# Finding a potential drop from two opposing currents

Electrons enter a 0.78 µm layer at its left end and are removed at its right end, where their density is held at zero. The potential is flat in the left half and falls linearly in the right half by a total $|U|$. In the right half, diffusion carries electrons to the right while the field drives them back to the left. The curves are the steady-state solution of a model in which the potential is prescribed and the electrons do not alter it. Panels (a) and (b) share one value of $|U|$, which is not given; panel (c) shows the net current of the same layer for a range of drops.

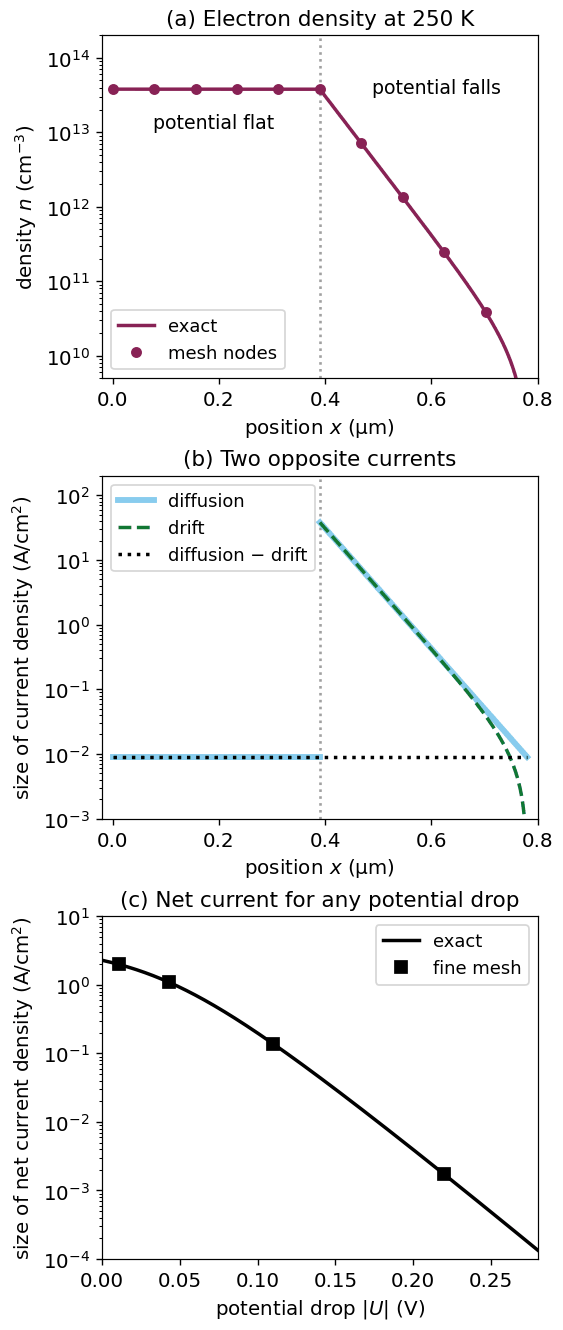

## Exercise

Use $k/q = 8.617\times10^{-5}$ V/K and the Einstein relation $D=\mu V_T$, where $D$ is the diffusion coefficient, $\mu$ the mobility and $V_T = kT/q$ the thermal voltage at temperature $T$.

1. Determine $|U|$ from the diffusion curve in panel (b). You need neither the mobility nor the electron density.
2. Test your result with panel (c).
3. Determine $|U|$ again, now from the dots in panel (a). Which dots are suitable, and why does the density curve bend near the right end while the diffusion curve stays straight?

## Solution

**1. The drop from the diffusion curve.** Let $F$ be the size of the field in the right half, $n$ the density and $q$ the elementary charge. The sizes of the two currents are

$$j_\text{diff} = -qD\,\frac{dn}{dx}, \qquad j_\text{drift} = q\mu F n .$$

Their difference is the net current, which is the same at every $x$. Both currents therefore change at the same rate:

$$\frac{dj_\text{diff}}{dx} = q\mu F\,\frac{dn}{dx} = -\frac{F}{V_T}\,j_\text{diff}.$$

This gives an exponential, hence the straight line on the logarithmic axis. Across the whole right half, $F$ times the width is $|U|$, so

$$\frac{j_\text{diff}(\text{start})}{j_\text{diff}(\text{end})} = e^{|U|/V_T}.$$

The sloping blue line starts at about 40 A/cm² beside the vertical dotted line and ends at about 0.009 A/cm². With $V_T = 250 \times 8.617\times10^{-5} = 0.0215$ V,

$$|U| \approx 0.0215\ \text{V} \times \ln\frac{40}{0.009} \approx 0.0215\ \text{V}\times 8.40 \approx 0.18\ \text{V}.$$

The logarithm is forgiving: a 10 % error in the ratio shifts the result by only about 0.002 V.

**2. The test.** In panel (c), go up from 0.18 V to the curve and read the current. Then compare it with the height of the black dotted line in panel (b). The two agree within reading accuracy.

This test is sharp, because near this drop an error of 0.01 V would change the current by a factor of about 1.5. It also uses different information: part 1 needed only a ratio, whereas the absolute current depends on the mobility, the density at the left end and the length of the layer.

**3. The drop from the density.** The field is constant in the right half, so the density there is proportional to the drift current:

$$n \propto j_\text{drift} = j_\text{diff} - j_\text{net},$$

where $j_\text{net}$ is the size of the net current. Near the middle of the layer, $j_\text{net}$ is a tiny part of $j_\text{diff}$, and the density follows the same exponential. Towards the right end, the subtraction matters. The dashed green curve leaves the blue one and plunges, and the density bends down with it. At the end itself, diffusion carries the entire net current and the density is zero, which a logarithmic axis cannot show.

Suitable dots are therefore the one on the vertical line and the next three. The density falls from about $4\times10^{13}$ to $2.5\times10^{11}$ cm⁻³ over three of the five equal intervals in the right half. Scaled to all five,

$$|U| \approx 0.0215\ \text{V}\times\frac{5}{3}\,\ln\frac{4\times10^{13}}{2.5\times10^{11}} \approx 0.18\ \text{V}.$$

The last visible dot already lies where the green and blue curves have separated. Using it would make the fall look too steep and the drop slightly too large.

Timing: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
